# Vacuum coupling of a Fabry–Perot mode and its response to changed conditions

An atom and a cavity mode exchange a photon at a rate set by the coupling constant $g$. Our reference system is a rubidium atom on the circular Rydberg transition from $n=$ 51 to 50, at 51.1 GHz. It sits between two niobium mirrors a distance $L=$ 27.6 mm apart, in a mode of waist $w_0=$ 6 mm. We derive $g$ and then change one condition at a time. At each **Predict**, decide on a sign and a rough size before reading on.

## Premises

- Units are SI. The mode has angular frequency $\omega$, wavelength $\lambda=2\pi c/\omega$ and wavenumber $k=2\pi/\lambda$. The coupling $g$ is an angular frequency.
- The mirrors are identical, spherical and perfectly conducting, with vacuum between them. The mode is paraxial, $kw_0\gg1$, and many half wavelengths long, $kL\gg1$.
- The atom is a pointlike two-level system with interaction $-\hat{\mathbf d}\cdot\hat{\mathbf E}$, treated in the rotating-wave approximation, $g\ll\omega$. Damping is left out of the dynamics.
- The valence electron is assumed to move in the Coulomb field of a fixed unit charge. The dipole moment and all numbers built on it belong to this hydrogenic model.

## The mode and its volume

Let $z$ run along the cavity axis, with the mirrors at $z=\pm L/2$, and let $\rho$ be the distance from the axis. The TEM$_{00}$ standing wave with an antinode at the centre, normalised to one there, is

$$f=\frac{w_0}{w}\,e^{-\rho^2/w^2}\cos\!\left[kz-\arctan\frac{z}{z_R}+\frac{k\rho^2z}{2(z^2+z_R^2)}\right],\tag{1}$$

where $z_R=\pi w_0^2/\lambda$ and $w^2=w_0^2(1+z^2/z_R^2)$. The field vanishes on the mirrors, which gives the resonance condition

$$kL-2\arctan\frac{L}{2z_R}=q\pi,\tag{2}$$

with $q$ the odd number of antinodes. The mirror radius $R$ equals the wavefront radius $z+z_R^2/z$ at $z=L/2$. Solving for the waist gives

$$w_0^2=\frac{\lambda}{2\pi}\sqrt{L(2R-L)}.\tag{3}$$

Define the mode volume as $V=\int f^2\,d^3r$.

> **Predict.** The beam widens towards the mirrors. Does this make $V$ larger than for a beam of constant width $w_0$?

It does not, because the intensity falls as the area grows. In every plane,

$$\int_0^\infty\frac{w_0^2}{w^2}\,e^{-2\rho^2/w^2}\,2\pi\rho\,d\rho=\frac{\pi w_0^2}{2}.$$

For a long paraxial mode we replace the squared cosine by its mean, $1/2$, and take the length as $L$ at all $\rho$. Then

$$V=\frac{\pi w_0^2L}{4}.\tag{4}$$

## The vacuum field

Write the field of the mode as $\hat{\mathbf E}=E_0f\,(\boldsymbol\epsilon\,a+\boldsymbol\epsilon^*a^\dagger)$, with unit polarisation vector $\boldsymbol\epsilon$ and annihilation operator $a$. In the vacuum $\langle\hat{\mathbf E}^2\rangle=E_0^2f^2$, so $E_0$ is the rms field at the central antinode.

> **Predict.** How much of the zero-point energy $\hbar\omega/2$ is electric?

The mode is a harmonic oscillator, so half is electric and half magnetic. Setting $\tfrac12\varepsilon_0E_0^2V=\tfrac14\hbar\omega$ gives

$$E_0=\sqrt{\frac{\hbar\omega}{2\varepsilon_0V}}.\tag{5}$$

## The coupling constant

Call the upper and lower atomic states $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$. Write $\langle{\uparrow}|\hat{\mathbf d}|{\downarrow}\rangle=d\,\mathbf u$, with $d>0$ and $\mathbf u$ a complex unit vector, and let $\eta=|\mathbf u\cdot\boldsymbol\epsilon|$. With a suitable choice of phases, the matrix element between $|{\uparrow},0\rangle$ and $|{\downarrow},1\rangle$ is $\hbar g=\eta\,dE_0f$, where the second label counts photons.

Near the waist, $|z|\ll z_R$, we drop the terms in $z/z_R$ from (1):

$$g(\mathbf r)=\eta\,g_0\cos(kz)\,e^{-\rho^2/w_0^2},\qquad g_0=\frac{dE_0}{\hbar}=\frac{d}{w_0}\sqrt{\frac{2\omega}{\pi\hbar\varepsilon_0L}}.\tag{6}$$

For a closed transition, the free-space decay rate of the upper population is the Einstein coefficient $\gamma=\omega^3d^2/(3\pi\varepsilon_0\hbar c^3)$. On resonance we can eliminate $d^2$ from $g_0^2=d^2\omega/(2\hbar\varepsilon_0V)$:

$$g_0^2=\frac{3c\lambda^2\gamma}{8\pi V}.\tag{7}$$

Let $\Delta$ be the mode frequency minus the atomic frequency, with $|\Delta|\ll\omega$. The Hamiltonian of the two states has diagonal elements $0$ and $\hbar\Delta$ and off-diagonal elements $\hbar g$. An excited atom in an empty mode therefore emits with probability

$$P(t)=\frac{4g^2}{4g^2+\Delta^2}\sin^2\!\left(\tfrac12\sqrt{4g^2+\Delta^2}\;t\right).\tag{8}$$

On resonance the population oscillates at the angular frequency $2g$.

## The reference values

Quantise the atom along $z$. The circular state of level $n$ has $l=m=n-1$. The dipole selection rules leave it one lower state to decay to, the circular state of level $n-1$, so the transition is closed. With $r$ in Bohr radii $a_0$, the radial function is

$$F_n(r)=\frac{(2/n)^{n+1/2}}{\sqrt{(2n)!}}\,r^{n-1}e^{-r/n}.$$

The operator $(x+iy)/\sqrt2$ connects the two states, so $\mathbf u=(\hat{\mathbf x}-i\hat{\mathbf y})/\sqrt2$. Its angular integral has magnitude $\sqrt{(n-1)/(2n-1)}$. Multiplying by $\int_0^\infty F_nF_{n-1}r^3\,dr$ and by $ea_0$, with $e$ the elementary charge, gives

$$d=ea_0\,\frac{\sqrt2\,n(n-1)^2}{2n-1}\left[1-\frac{1}{(2n-1)^2}\right]^n.\tag{9}$$

The reference atom is at rest at the centre of a resonant mode with $\boldsymbol\epsilon=(\hat{\mathbf x}+i\hat{\mathbf y})/\sqrt2$, so $\eta=1$. Call its coupling $g_{\rm ref}$.

| Quantity | Value |
|---|---|
| $\lambda$ | 5.87 mm |
| $z_R$ | 19.3 mm |
| $R$ | 40.7 mm |
| $V$ | 780 mm³ |
| $E_0$ | 1.57 mV/m |
| $d/(ea_0)$ | 1776 |
| $\gamma$ | 31.7 s⁻¹ |
| $g_{\rm ref}/2\pi$, from (6) or (7) | 35.6 kHz |

The given dimensions make the left side of (2) equal to 9.01 times $\pi$, which identifies $q=9$. Shortening the cavity by 0.040 mm satisfies (2) and changes $g_0$ by 0.09 %. We keep the given length and treat it as resonant.

## Change 1: move the atom

> **Predict.** Displace the atom by $\lambda/8=$ 0.733 mm, first across the axis and then along it. Which move costs more coupling?

**Reasoning.** The atom starts at a maximum, so both moves lower $g$, and both do so in second order. For a displacement $\delta$, expanding (6) gives fractional losses $\delta^2/w_0^2$ across the axis and $k^2\delta^2/2$ along it. The axial loss is larger by the factor $(kw_0)^2/2=$ 20.6.

**Calculation.** Across the axis, $g/g_{\rm ref}=e^{-\delta^2/w_0^2}=$ 0.985. Along it, (6) gives $\cos(\pi/4)=$ 0.707, and the full mode function (1) gives 0.733. The second value is higher because the arctangent in (1) slows the advance of the phase.

## Change 2: use a linearly polarised mode

Suppose the two linear polarisations are split in frequency by much more than $g_0$. The mode polarised along $x$ is resonant, and the other is dropped from the model.

> **Predict.** The quantities $V$, $E_0$, $d$ and $\gamma$ are unchanged. Is $g$ unchanged too?

**Reasoning.** A linear polarisation is an equal superposition of two circular ones. The transition couples to one of them, so $g^2$ should halve.

**Calculation.** With $\boldsymbol\epsilon=\hat{\mathbf x}$ we have $\eta=1/\sqrt2$, and $g/2\pi=$ 25.2 kHz. The resonant population oscillates at 50.3 kHz instead of 71.2 kHz. To obtain $g^2$ at the antinode, the right side of (7) must be multiplied by $\eta^2$.

## Change 3: widen the waist

Choose flatter mirrors so that the waist becomes 9 mm, keeping the frequency and $q=9$.

> **Predict.** What happens to $g_0$? What happens to the total Rabi angle $\Theta=2\int g\,dt$ of an atom that crosses the waist plane through the axis at speed $v$?

**Reasoning.** The same zero-point energy spreads over an area proportional to $w_0^2$. Hence $g_0\propto1/w_0$ at fixed length, a factor of 0.667. The crossing time grows as $w_0$, so $\Theta$ should not change.

**Calculation.** On resonance the two-state Hamiltonians at different times commute, so the emission probability after the crossing is $\sin^2(\Theta/2)$. Putting $\rho=v|t|$ in (6), with $\eta=1$, gives

$$\Theta=\frac{2\sqrt\pi\,g_0w_0}{v}=\frac{2d}{v}\sqrt{\frac{2\omega}{\hbar\varepsilon_0L}}.\tag{10}$$

The waist has cancelled. It still enters the resonance condition (2), which now requires $L=$ 27.0 mm. With this length, $g_0/g_{\rm ref}=$ 0.674. At $v=$ 500 m/s the angle goes from 9.51 rad to 9.62 rad. This rise of 1.2 % comes from retuning the length.

## Change 4: move the mirrors apart

Return to the reference mirrors and separate them until $q=11$ is resonant at the same frequency. The centre is again an antinode.

> **Predict.** Does $g_0$ fall faster or more slowly than $L^{-1/2}$?

**Reasoning.** Two more antinodes add about one wavelength to $L$. At fixed waist this would multiply $g_0$ by $(1+\lambda/L)^{-1/2}=$ 0.908. But the fixed quantity is $R$, and by (3) the waist grows with $L$ as long as $L<R$. That condition holds here, so $g_0$ falls faster.

**Calculation.** Equations (3) and (4) give $V=(\lambda/8)\,L^{3/2}(2R-L)^{1/2}$. Since $g_0\propto V^{-1/2}$,

$$\frac{\partial\ln g_0}{\partial\ln L}=-\frac{3R-2L}{2(2R-L)}.\tag{11}$$

At the reference length this exponent is −0.622, and raising $1+\lambda/L$ to that power gives the estimate 0.887. Solving (2) and (3) together gives $L=$ 33.6 mm and $w_0=$ 6.12 mm, so that $g_0/g_{\rm ref}=$ 0.889.

The exponent (11) changes sign at $L=3R/2=$ 61.1 mm. Beyond that length, within the paraxial range, the waist shrinks fast enough that separating the mirrors raises $g_0$.

A shallow minimum, $g_0/g_{\rm ref}=$ 0.70, marks this turn in the curve of coupling against separation for $R=$ 40.7 mm and a frequency of 51.1 GHz, on which only the lengths satisfying (2) are resonant. The curve for a waist held at 6 mm falls as $L^{-1/2}$ throughout. It lies higher from the reference length up to 53.9 mm, where the waist given by (3) has returned to its reference value.

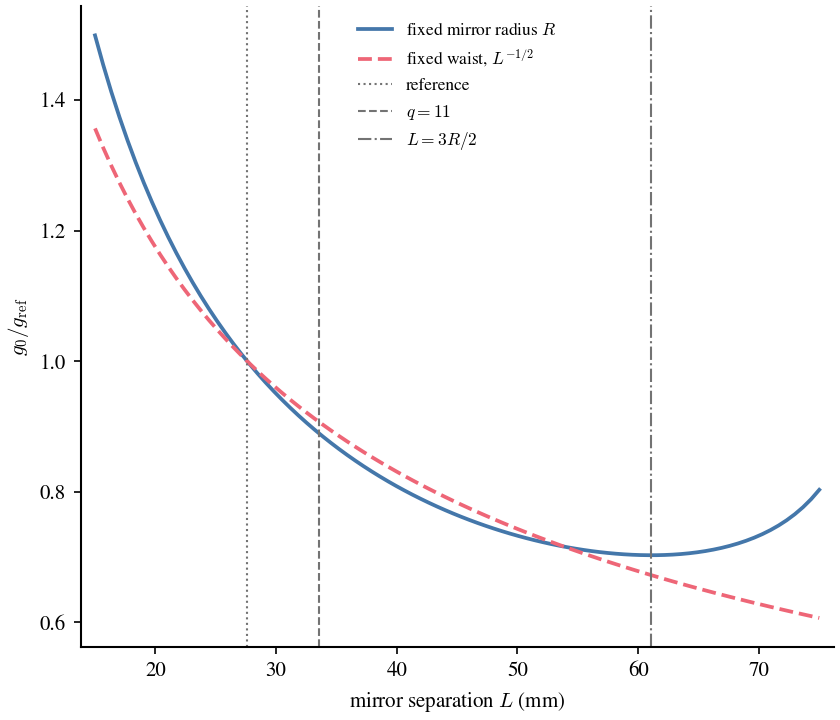

## Change 5: take a higher Rydberg state

Raise the upper level to $n=$ 61. Scale every cavity length in proportion to the new wavelength, so that (2) remains satisfied.

> **Predict.** The atom is larger and so is its dipole moment. Does the coupling increase?

**Reasoning.** For large $n$, (9) gives $d\propto n^2$. The hydrogenic transition frequency is proportional to $(n-1)^{-2}-n^{-2}$, which falls as $n^{-3}$. The volume scales as $\lambda^3\propto\omega^{-3}$, so (5) gives $E_0\propto\omega^2\propto n^{-6}$. The field falls faster than the dipole grows:

$$g_0\propto n^{-4}.$$

Equation (7) agrees, since $\gamma\propto\omega^3d^2\propto n^{-5}$ and $g_0^2\propto\gamma/\lambda\propto n^{-8}$. The predicted factor is 0.489.

**Calculation.** The frequency drops to 29.7 GHz. Equation (9) multiplies $d$ by 1.439, and (5) multiplies $E_0$ by 0.338. Their product is $g_0/g_{\rm ref}=$ 0.487, or $g_0/2\pi=$ 17.3 kHz.

The sign depends on what is held fixed. For a resonant mode of unchanged volume, $g_0\propto d\sqrt\omega\propto n^{1/2}$, and the same step in $n$ multiplies the coupling by 1.10.

## Change 6: let the cavity expand

Let the mirrors and their spacer be niobium, tuned to the atom at 293 K, and warm them by 1 K without retuning. The compiled linear expansion coefficient at that temperature is $\alpha=$ 7.3 ppm/K (Kaye and Laby Online, NPL).

> **Predict.** Both $g_0$ and the mode frequency shift. Which shift has the larger effect on (8)?

**Reasoning.** Every length grows by the factor $s=1+\alpha\,\delta T$. By (2) and (3) the mode wavelength grows by the same factor. Thus $\omega\propto s^{-1}$ and $V\propto s^3$, while $d$ is unchanged, so $g_0\propto s^{-2}$. To first order,

$$\frac{\delta g_0}{g_0}=-2\alpha\,\delta T,\qquad\Delta=-\omega\,\alpha\,\delta T.$$

The fractional shifts are comparable. In (8), however, $\Delta$ competes with $2g_0$, and $\omega/(2g_0)=$ 7.18 × 10⁵. The detuning should dominate.

**Calculation.** The coupling $g_0/2\pi$ falls by 0.52 Hz, while the mode frequency falls by 373 kHz. The maximum of (8) drops from one to 0.035. It is halved at $|\Delta|=2g_0$, which corresponds to a temperature change of 0.19 K.

The values of $g_0$ and $\Delta$ are parameters of the Hamiltonian and hold for any state of the field. The probabilities require the initially empty mode assumed in (8). That is a separate premise from the wall temperature: in equilibrium at 293 K, the Bose distribution would put a mean of 119 photons in the mode.

## The six responses

| Change | Estimate by reasoning | Estimated $g/g_{\rm ref}$ | Calculated $g/g_{\rm ref}$ |
|---|---|---|---|
| 1. Shift by $\lambda/8$ across the axis | $1-\delta^2/w_0^2$ | 0.985 | 0.985 |
| 1. Shift by $\lambda/8$ along the axis | $1-k^2\delta^2/2$ | 0.692 | 0.733 |
| 2. Linear polarisation | $g^2$ halves | 0.707 | 0.707 |
| 3. Wider waist | $g\propto1/w_0$ | 0.667 | 0.674 |
| 4. Two more antinodes | exponent (11) | 0.887 | 0.889 |
| 5. Higher $n$, scaled cavity | $g\propto n^{-4}$ | 0.489 | 0.487 |
| 6. Thermal expansion | $1-2\alpha\,\delta T$ | 0.999985 | 0.999985 |